# When the silica activity cancels, and when it does not

Dear colleague,

Your steam series on the thermal SiO₂ film in wet oxygen rests on two equilibria:

$$\mathrm{SiO_2+H_2O=SiO(OH)_2}\;(K_1),\qquad \mathrm{SiO_2+2\,H_2O=Si(OH)_4}\;(K_2).$$

I take ideal gases, write $p$ for the equilibrium steam pressure divided by 1 bar, and let $a$ be the activity of SiO₂ in the film, with dry silica as $a=1$. The vapour pressures, on the same scale, are

$$p_1=aK_1p,\qquad p_2=aK_2p^2.$$

They are equal at $p^*=K_1/K_2$, whatever the value of $a$.

**Where the assumption enters**

The apparent steam order of total silicon is a derivative:

$$n=\frac{d\ln(p_1+p_2)}{d\ln p}=\frac{K_1+2K_2p}{K_1+K_2p}+\frac{d\ln a}{d\ln p}.$$

At $p^*$ the first term is 3/2. The second vanishes if $a$ does not change with steam pressure. A constant activity different from 1 would do no harm; a film that takes up water has a varying one.

**The correction**

Let the film consist of SiO₂ and dissolved H₂O, in equilibrium with the steam, with $x$ moles of water per mole of SiO₂. Hydroxyl counts as dissolved water. At fixed temperature and total pressure, with oxygen making up the balance and none of it dissolved, the Gibbs–Duhem equation reads

$$d\ln a+x\,d\ln p=0.$$

The order at the crossover is therefore

$$n^*=\frac32-x^*,\qquad x^*=x(p^*).$$

To get $x^*$, I assume dilute uptake by H₂O + Si–O–Si = 2 SiOH. With the activity of the bridges constant, mass action makes the square of the hydroxyl content proportional to $p$, so $x=s\sqrt p$. Integrating from the dry film gives $a=e^{-2s\sqrt p}$.

There is a consequence for how you locate the crossover. Put $p=p^*e^{\delta}$. To first order in $\delta$ and $x^*$,

$$n=\frac32+\frac{\delta}{4}-x^*.$$

The order equals 3/2 at $\delta=4x^*$, not at $\delta=0$. Reading the crossover from that order places it too high by the fraction $4x^*$.

**Its size in a model film**

For a model film at 1400 K and 1 bar total pressure, I assume standard reaction Gibbs energies of 180 kJ/mol for the first equilibrium and 150 kJ/mol for the second, and an uptake coefficient $s=$ 0.004. With $K_i=e^{-\Delta G_i^\circ/RT}$, these give:

| Quantity | Model value |
|---|---|
| Crossover steam pressure | 0.0760 bar |
| Dissolved water per SiO₂, $x^*$ | 0.00110 |
| Order at the crossover, $n^*$ | 1.4989 |
| Lowering of both vapour pressures, $1-a$ | 0.220 % |
| Crossover misplacement, $4x^*$ | 0.441 % |

The order falls by less than one percent of its value, and the misplacement is also below one percent. If your order is uncertain by more than $x^*$, a reading of 3/2 cannot reveal the dissolved water in this model. The equality of the two vapours stays at $K_1/K_2$ throughout: the activity cancels from their ratio, while its slope remains in the order.

How far does dissolved water shift the pressure at which the order reads 3/2? The plot shows $n$ near the crossover for the model film at 1400 K and 1 bar total pressure, with the Gibbs energies above and $s=$ 0.004, beside the order for constant activity. The constant-activity curve passes through 3/2 at $p^*$, whereas the curve with dissolved water runs lower and reaches 3/2 only at $p/p^*=$ 1.0044.

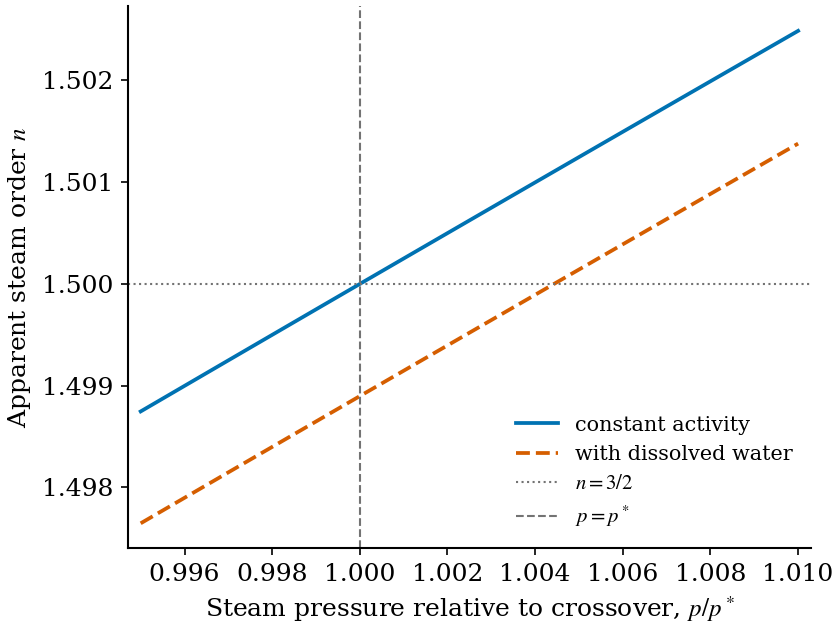

